# Two routes to the response matrix, and what each costs

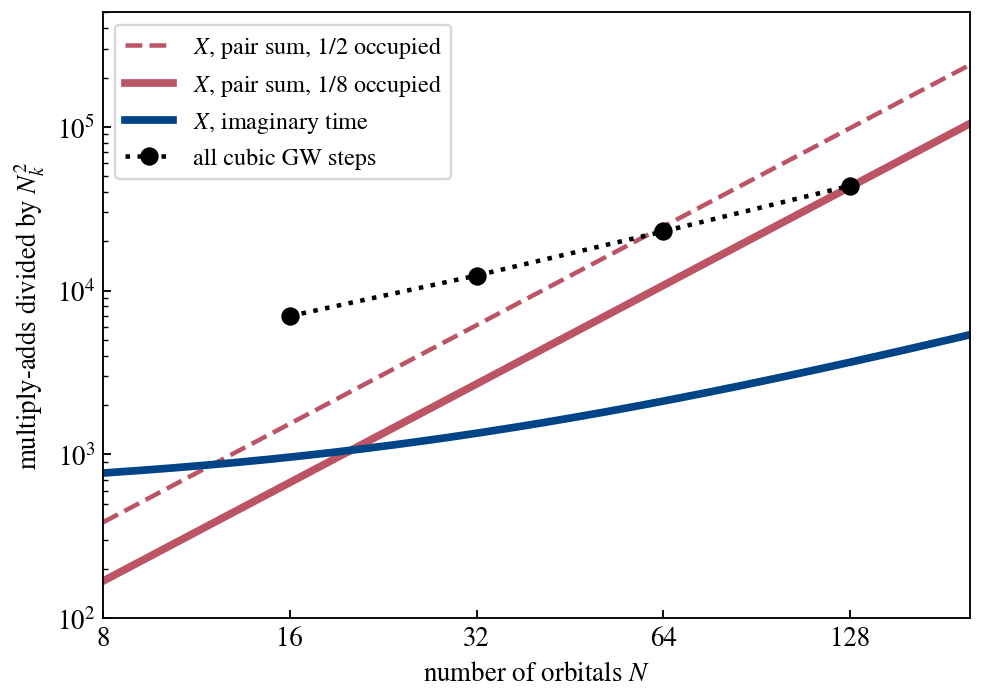

In a GW calculation, the response matrix $X$ describes how electrons screen a charge. Here it is stored on $N_k$ interpolation points, so every cost contains $N_k^2$, which the vertical axis divides out. What remains is the work per matrix element.

## Multiply or add

At a given frequency, each pair of an occupied and an empty orbital contributes a term whose weight depends on their energy difference $\Delta$. That weight does not factorise, so all pairs must be summed. With a fraction $f$ of the $N$ orbitals occupied and 24 frequencies, the work is $24f(1-f)N^2$: the straight red lines. Filling only shifts them vertically, and half filling, which has the most pairs, costs most.

In imaginary time $\tau$ the weight is $e^{-\Delta\tau/\hbar}$, a product of an occupied and an empty factor. Two separate sums suffice, and their lengths add up to $N$ whatever the filling. With 24 times, the work is $24N+24\times24$. The constant, the price of returning to frequency, flattens the blue curve at the left.

For $X$ alone, the routes tie when

$$f(1-f)N^2=N+24.$$

Half filling gives $N=12$. Find where the thick red line meets the blue one: the pair sum is the cheaper route to its left, imaginary time to its right.

## When X is only one step

The black points count nearly all the work of a cubic-scaling GW calculation, with $X$ made in imaginary time, for one-dimensional model chains with one orbital in eight occupied. Its self-energy step reuses the two imaginary-time sums, so switching $X$ to the pair sum would save only the return to frequency, 576 operations per element.

At $N=16$ the pair sum costs 672, so switching would add about 100 to 7000: hardly noticeable. At $N=128$, look at what the black point sits on: the thick red line. Switching there would nearly double the total.

So the pair sum wins when a small system needs only $X$. Imaginary time wins for large systems, and in these GW calculations already at $N=16$. This assumes that 24 times and frequencies remain enough as the chain grows, which requires a gap that stays open.